\section*{Centroid correction for a finite laser flash pulse}

\subsection*{Problem and statement}

I consider a sheet $0\le x\le L$ with constant thermal diffusivity $a$ and constant heat capacity per volume $C$, at uniform temperature until $t=0$. The face $x=0$ absorbs an energy $Q$ per area, evenly over the face, with flux $Qp(t)$, and no other heat crosses either face. The temperature rise $U(x,t)$ then obeys
\begin{equation}
\partial_t U=a\,\partial_x^2U,\qquad -Ca\,\partial_xU(0,t)=Qp(t),\qquad \partial_xU(L,t)=0 .
\label{eq:heat}
\end{equation}
I take the pulse shape $p$ to be bounded, non-negative, zero outside $0\le t\le\tau$ and of unit integral. Its centroid, central moments and variance are
\begin{equation}
t_c=\int_0^\tau u\,p(u)\,du,\qquad \mu_n=\int_0^\tau (u-t_c)^n p(u)\,du,\qquad s^2=\mu_2 ,
\label{eq:moments}
\end{equation}
so that $\mu_0=1$ and $\mu_1=0$. An order symbol $O(\tau^n)$ refers to shortening the pulse at fixed shape, for which $t_c\propto\tau$ and $\mu_n\propto\tau^n$.

Energy conservation fixes the final rise at $Q/(CL)$, and I define the normalised rear-face signal as $T(t)=CL\,U(L,t)/Q$. I write $T_0(t)$ for the signal after an instantaneous pulse at $t=0$, with $T_0=0$ for $t\le0$. With $t_L=L^2/a$ and the time from the centroid $\theta=t-t_c$, the result to be derived is
\begin{equation}
T(t)=T_0(\theta)+\frac{s^2}{2}\,T_0''(\theta)-\frac{\mu_3}{6}\,T_0'''(\theta)+R(t),\qquad R=O(\tau^4).
\label{eq:result}
\end{equation}
It contains no term of first order in the pulse width.

\subsection*{First route: images and superposition in time}

An instantaneous source on an insulated face acts like a source of strength $2Q$ in an unbounded medium. Reflection in both faces repeats this source at $x=2mL$ for every integer $m$, and adding the Gaussian heat kernels gives
\begin{equation}
U_0(x,t)=\frac{Q}{C\sqrt{\pi a t}}\sum_{m=-\infty}^{\infty}\exp\left[-\frac{(x-2mL)^2}{4at}\right].
\end{equation}
At $x=L$ the images pair up. For $t>0$ I obtain
\begin{equation}
T_0(t)=2\sqrt{\frac{t_L}{\pi t}}\sum_{m=0}^{\infty}e^{-(2m+1)^2t_L/(4t)}
=1+2\sum_{n=1}^{\infty}(-1)^n e^{-\lambda_n t},
\label{eq:T0}
\end{equation}
where $\lambda_n=n^2\pi^2/t_L$ and the second form follows by Poisson summation. In the first form every derivative tends to zero as $t\to0^+$, because the exponentials outweigh any power of $1/t$. Hence $T_0$ is infinitely differentiable on the whole real axis. The second form shows that the derivatives decay at long times, so each of them is bounded.

Equation~\eqref{eq:heat} is linear and its coefficients do not depend on time. The fraction $p(u)\,du$ of the energy, arriving at time $u$, therefore contributes $T_0(t-u)\,p(u)\,du$ to the signal:
\begin{equation}
T(t)=\int_0^\tau p(u)\,T_0(t-u)\,du .
\label{eq:conv}
\end{equation}
I put $v=u-t_c$, so that $t-u=\theta-v$, and apply Taylor's theorem with the Lagrange remainder:
\begin{equation}
T_0(\theta-v)=T_0(\theta)-vT_0'(\theta)+\frac{v^2}{2}T_0''(\theta)-\frac{v^3}{6}T_0'''(\theta)+\frac{v^4}{24}T_0^{(4)}(\xi).
\end{equation}
The point $\xi$ lies between $\theta$ and $t-u$, and thus within $[t-\tau,t]$. Integration against $p$ replaces $v^n$ by $\mu_n$ in the first four terms. The term in $T_0'$ drops out because $\mu_1=0$, and Eq.~\eqref{eq:result} follows. Since $p\ge0$, the remainder satisfies
\begin{equation}
|R(t)|\le\frac{\mu_4}{24}\max_{t-\tau\le\xi\le t}\bigl|T_0^{(4)}(\xi)\bigr| ,
\label{eq:bound1}
\end{equation}
which is $O(\tau^4)$. For $t>\tau$ I make this explicit by differentiating the second form of Eq.~\eqref{eq:T0} and adding the moduli of its terms at the earliest time of the window:
\begin{equation}
|R(t)|\le\frac{\mu_4}{12}\sum_{n=1}^{\infty}\lambda_n^4\,e^{-\lambda_n(t-\tau)} .
\label{eq:local}
\end{equation}

The same expansion about another origin $t_r$ in $[0,\tau]$ gives
\begin{equation}
T(t)=T_0(t-t_r)-(t_c-t_r)\,T_0'(t-t_r)+O(\tau^2).
\end{equation}
Wherever $T_0'\ne0$, the first-order term therefore vanishes if and only if $t_r=t_c$.

\subsection*{Second route: transfer function and contour integration}

I start again from Eq.~\eqref{eq:heat}, using neither the images nor the convolution. Let $\tilde U(x,z)=\int_0^\infty U e^{-zt}\,dt$ be the Laplace transform of $U$, and $P(z)$ that of $p$. With zero initial rise the problem becomes
\begin{equation}
z\tilde U=a\,\partial_x^2\tilde U,\qquad -Ca\,\partial_x\tilde U(0,z)=QP(z),\qquad \partial_x\tilde U(L,z)=0 .
\end{equation}
I set $q=\sqrt{zt_L}$, taking the principal root. The rear condition selects a hyperbolic cosine and the front condition fixes its amplitude:
\begin{equation}
\tilde U(x,z)=\frac{QL\,P(z)}{Ca}\,\frac{\cosh[q(1-x/L)]}{q\sinh q}.
\end{equation}
At $x=L$ the transform of the normalised signal is then
\begin{equation}
\tilde T(z)=\frac{H(z)P(z)}{z},\qquad H(z)=\frac{q}{\sinh q}.
\end{equation}
The transfer function $H$ is even in $q$, so it has no branch cut in $z$, and its poles lie at $z=-n^2\pi^2/t_L$ with $n\ge1$. For $\mathrm{Re}\,z\ge0$ I have $\mathrm{Re}\,q\ge|q|/\sqrt2$, which gives $|H|\le|q|/\sinh(|q|/\sqrt2)$. Thus $H$ falls faster than any power of $|z|$ in that half-plane.

An instantaneous pulse has $P=1$. The decay of $H$ lets me differentiate its inversion integral any number of times, so that for all real $t$ and any $\gamma>0$
\begin{equation}
T_0^{(n)}(t)=\frac{1}{2\pi i}\int_{\gamma-i\infty}^{\gamma+i\infty}z^{n-1}H(z)\,e^{zt}\,dz .
\label{eq:deriv}
\end{equation}
For the finite pulse I factor out a pure delay by writing $P(z)=e^{-zt_c}\Phi(z)$, with $\Phi(z)=\int_0^\tau p(u)\,e^{-z(u-t_c)}\,du$. The inversion integral becomes
\begin{equation}
T(t)=\frac{1}{2\pi i}\int_{\gamma-i\infty}^{\gamma+i\infty}\frac{H(z)\,\Phi(z)}{z}\,e^{z\theta}\,dz .
\label{eq:inverse}
\end{equation}
Because the pulse has finite duration, $\Phi$ is entire, and $\Phi^{(n)}(0)=(-1)^n\mu_n$. The delay $t_c$ has absorbed the whole linear term of $P$, leaving
\begin{equation}
\Phi(z)=1+\frac{s^2}{2}z^2-\frac{\mu_3}{6}z^3+\rho(z),
\end{equation}
where $\rho$ has a fourth-order zero at the origin. When I insert this in Eq.~\eqref{eq:inverse}, Eq.~\eqref{eq:deriv} turns each power $z^n$ into $T_0^{(n)}(\theta)$. The three polynomial terms give the three explicit terms of Eq.~\eqref{eq:result}, and $R$ is the integral containing $\rho$.

The function $\rho(z)/z$ is entire and grows at most like a power in the strip $0\le\mathrm{Re}\,z\le\gamma$. By Cauchy's theorem I can move the contour for $R$ onto the imaginary axis $z=i\omega$. For real $\varphi$, the function $e^{-i\varphi}$ differs from its cubic Taylor polynomial by at most $\varphi^4/24$ in modulus. Taking $\varphi=\omega(u-t_c)$ and averaging over $p$ gives $|\rho(i\omega)|\le\mu_4\omega^4/24$. With $y=\sqrt{|\omega|t_L/2}$ I also have $|H(i\omega)|=\sqrt2\,y/\sqrt{\sinh^2y+\sin^2y}$. Combining positive and negative frequencies yields
\begin{equation}
|R(t)|\le\frac{\mu_4}{24\pi}\int_0^\infty\omega^3|H(i\omega)|\,d\omega=\frac{B\mu_4}{24\,t_L^4},
\qquad
B=\frac{32\sqrt2}{\pi}\int_0^\infty\frac{y^8\,dy}{\sqrt{\sinh^2y+\sin^2y}} .
\label{eq:bound2}
\end{equation}
The integral converges, so $R=O(\tau^4)$ uniformly in time, which completes the second derivation.

\subsection*{Consequence for the measured diffusivity}

Solving $T_0(t_0)=1/2$ gives $t_0=\kappa t_L$ with $\kappa=0.1388$, and the slope $T_0'(t_0)$ is positive. For the finite pulse I write the half-rise time as $t_h=t_c+t_0+\delta$. Expanding Eq.~\eqref{eq:result} about $\theta=t_0$ gives $\delta\,T_0'(t_0)+\tfrac12s^2T_0''(t_0)=O(\tau^3)$, so
\begin{equation}
\delta=g\,\frac{s^2}{t_0}+O(\tau^3),\qquad g=-\frac{t_0\,T_0''(t_0)}{2\,T_0'(t_0)}=0.541.
\end{equation}
Timing from the pulse onset gives the estimate $a_{\mathrm{on}}=\kappa L^2/t_h$, and timing from the centroid gives $a_c=\kappa L^2/(t_h-t_c)$. Their relative errors are
\begin{equation}
\frac{a_{\mathrm{on}}}{a}-1=-\frac{t_c}{t_0}+O(\tau^2),\qquad
\frac{a_c}{a}-1=-g\,\frac{s^2}{t_0^2}+O(\tau^3).
\end{equation}

For numbers I take a model metal sheet of thickness 0.4 mm with an assumed diffusivity of 50 mm$^2$/s, so that $t_L=3.20$ ms and $t_0=0.444$ ms. The pulse lasts 0.2 ms, and I assume the falling ramp $p(u)=(2/\tau)(1-u/\tau)$. Equation~\eqref{eq:moments} gives $t_c=\tau/3$, $s^2=\tau^2/18$, $\mu_3=\tau^3/135$ and $\mu_4=\tau^4/135$. For $t>\tau$, termwise integration of Eq.~\eqref{eq:conv} gives the unexpanded response
\begin{equation}
T(t)=1+4\sum_{n=1}^{\infty}(-1)^n\,\frac{e^{\lambda_n\tau}-1-\lambda_n\tau}{(\lambda_n\tau)^2}\,e^{-\lambda_nt}.
\label{eq:full}
\end{equation}
I solve this for $t_h$ with the given pulse and two shorter ones, and compare the model's errors with the second-order prediction:
\begin{center}
\begin{tabular}{ccccc}
$\tau$ (ms) & $t_h$ (ms) & $a_{\mathrm{on}}/a-1$ (\%) & $a_c/a-1$ (\%) & $-gs^2/t_0^2$ (\%)\\
\hline
$0.200$ & $0.5134$ & $-13.5$ & $-0.595$ & $-0.610$\\
$0.100$ & $0.4781$ & $-7.11$ & $-0.152$ & $-0.152$\\
$0.0500$ & $0.4609$ & $-3.65$ & $-0.0381$ & $-0.0381$
\end{tabular}
\end{center}
Each halving of the pulse divides the onset error by about two and the centroid error by about four.

The pulse duration $\tau$ is varied continuously in the figure, which shows the magnitudes of both errors on logarithmic axes for the falling ramp at fixed $t_L=3.20$ ms. The onset error approaches the line $t_c/t_0$, of slope one, for short pulses and falls somewhat below it for longer ones. The centroid error is much smaller and stays close to the line $gs^2/t_0^2$, of slope two, over the whole range.

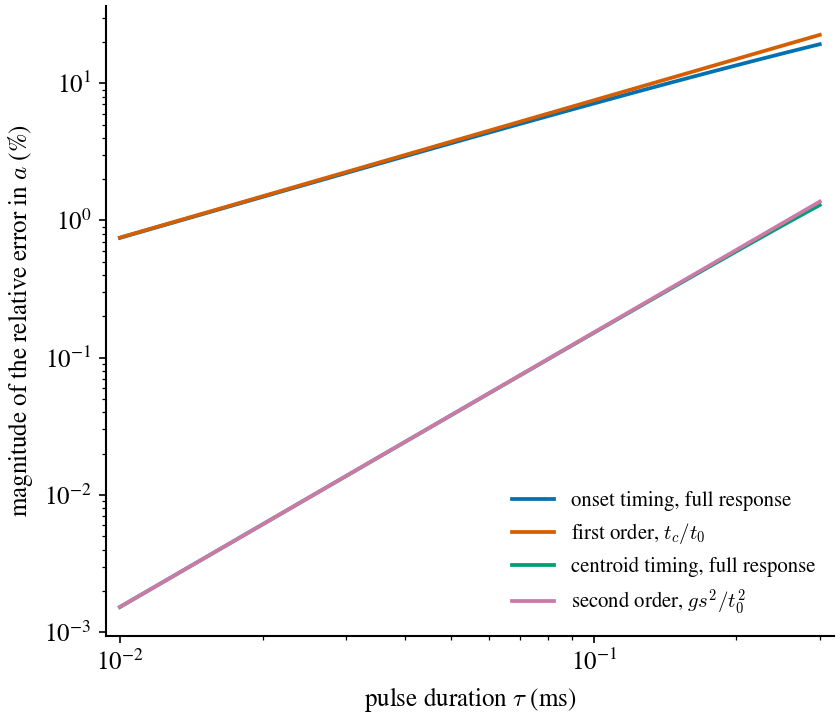

\subsection*{What each route assumes}

Both routes assume a linear, time-independent system, a signal proportional to the rear-face rise, and an absorbed pulse of finite duration whose centroid is known on the clock of that signal. Neither uses symmetry or differentiability of the pulse. Both use $p\ge0$ to bound the remainder by $\mu_4$.

The first route needs superposition and four continuous derivatives of $T_0$ on the window $[t-\tau,t]$. The sheet geometry served to supply $T_0$ and establish its smoothness. Equations~\eqref{eq:result} and \eqref{eq:bound1} therefore hold for any linear, time-independent thermal system whose response to an instantaneous pulse is that smooth.

The second route needs no explicit $T_0(t)$. It uses instead a transfer function that is analytic and rapidly decaying for $\mathrm{Re}\,z\ge0$, a condition on all frequencies, and it returns one bound for all times. Equation~\eqref{eq:deriv} with $n=4$, taken along the imaginary axis, gives $|T_0^{(4)}|\le B/t_L^4$, so the bound \eqref{eq:bound1} cannot exceed the bound \eqref{eq:bound2}.

For the model with the 0.2 ms pulse I evaluate both at $\theta=t_0$, in parts per million of the final rise. The variance term is $-3969$, the third-moment term is $5.6$, and the remainder found from Eq.~\eqref{eq:full} is $87$. The first route, through Eq.~\eqref{eq:local}, limits $|R|$ to $635$, which is less than the magnitude of the variance term. The second limits it to $5471$, which is more.

Neither route assumes that the infinite moment series sums to $T$. At $t=t_c$ every term of that series is zero, since all derivatives of $T_0$ vanish at the origin. Yet Eq.~\eqref{eq:conv} gives $T(t_c)>0$, because part of the energy arrives before the centroid and $T_0$ is positive for positive argument. I therefore read Eq.~\eqref{eq:result} as a finite expansion in the pulse width, with its remainder bounded by Eq.~\eqref{eq:bound1} or Eq.~\eqref{eq:bound2}.